When an amorphous solid crystallizes at constant temperature, a plot of $\ln[-\ln(1-X)]$ against $\ln t$, with $X$ the crystallized fraction and $t$ the time, gives the Avrami exponent $n$ as its slope. Let grains grow at constant speed in $d$ dimensions from randomly placed nuclei, whose cumulative density would rise as $t^a$ if no material were used up. Then $n=a+d$: the slope measures a sum, while the nucleation history is hidden in $a$ alone. The five model samples below, calculated from this theory, share one value of $n$ but not one value of $a$.

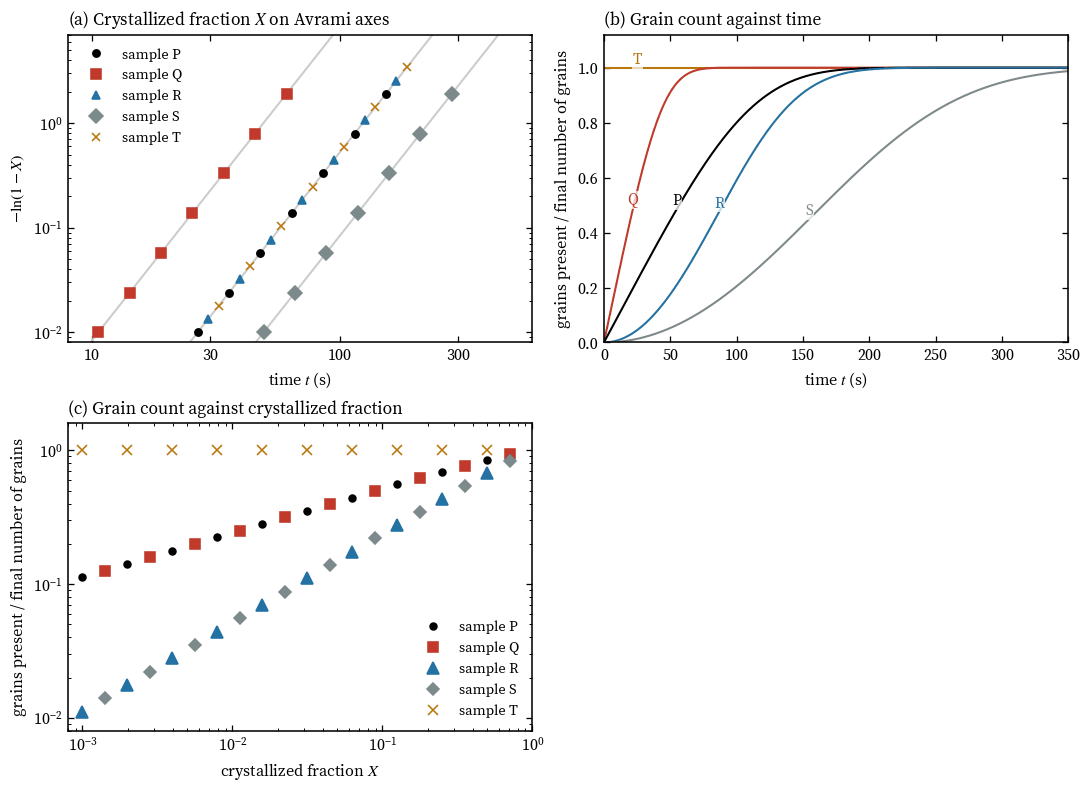

The parallel lines in panel (a) all have slope 3. Samples P, R and T even fall on the same line, so their crystallization curves are identical, and no gain in precision on $X(t)$ could tell them apart. Their grain counts in panel (b) do differ, but there the speed of each sample is mixed with its nucleation history. Panel (c) removes the speed by using $X$ itself as the clock, and five curves become three sequences.

The slope of each sequence has a simple meaning. Early on, almost all the material is still amorphous, so nearly every nucleus becomes a real grain and the number of grains $G$ grows as $t^a$. Over the same period $X\propto t^n$. Eliminating $t$ gives

$$G\propto X^{a/n},\qquad a=n\,\frac{d\ln G}{d\ln X}.$$

Take the lowest sequence, R and S. Between $X=10^{-3}$ and $X\approx0.03$, one and a half decades, the grain count rises from about 0.011 to 0.11, one decade. The slope is therefore $2/3$, and with $n=3$ this gives $a=2$ and $d=1$: segments growing along a thin wire, with a nucleation rate that increases linearly in time. Now measure the rise of P and Q over the same interval of $X$. Three times that slope is their $a$, and what remains of 3 identifies them as discs spreading in a thin film. The level sequence T has $a=0$, which leaves growth in three dimensions from nuclei present at the start.

Both slopes are needed. Panel (c) alone fixes only the ratio $a/(a+d)$, and the slope of P and Q would equally suit a bulk sample with $a=3/2$. Such a sample would betray itself in panel (a) by a slope of 4.5.

The early-time law also lasts longer than its derivation promises. Extend the straight part of R and S to $X=0.5$: from 0.011 at $X=10^{-3}$, the count should grow by a factor $500^{2/3}\approx63$, to about 0.69. The triangle drawn there lies only slightly lower, although half the material is gone. The loss of amorphous material slows the birth of grains, but it also slows the rise of $X$, and on these axes the two effects nearly cancel. Counts made well beyond the first few per cent of crystallization are therefore still useful for finding $a$.

Two practical properties follow from the logarithmic axes. Dividing by the final number of grains only shifts a sequence vertically, so the slope can be found from an experiment stopped before completion. And if nucleation and growth both begin after a delay, the delay drops out of panel (c), because $G$ and $X$ are compared at the same instant. It does not drop out of panel (a), where a wrong zero of time distorts $n$, and with it the value of $a$.

The count itself must match the dimension of growth: per volume in a bulk sample, per area in a film, per length in a wire. Suppose that sample T is cut and its grains are counted on the flat section. Before the grains touch, the section meets every grain whose centre lies within one grain radius of it, so the count rises in proportion to $t$ although no nucleus is being added. Since $X\propto t^3$, these counts would run parallel to P and Q in panel (c), and a bulk sample with all its nuclei in place from the start would pass for a film in which new ones keep forming.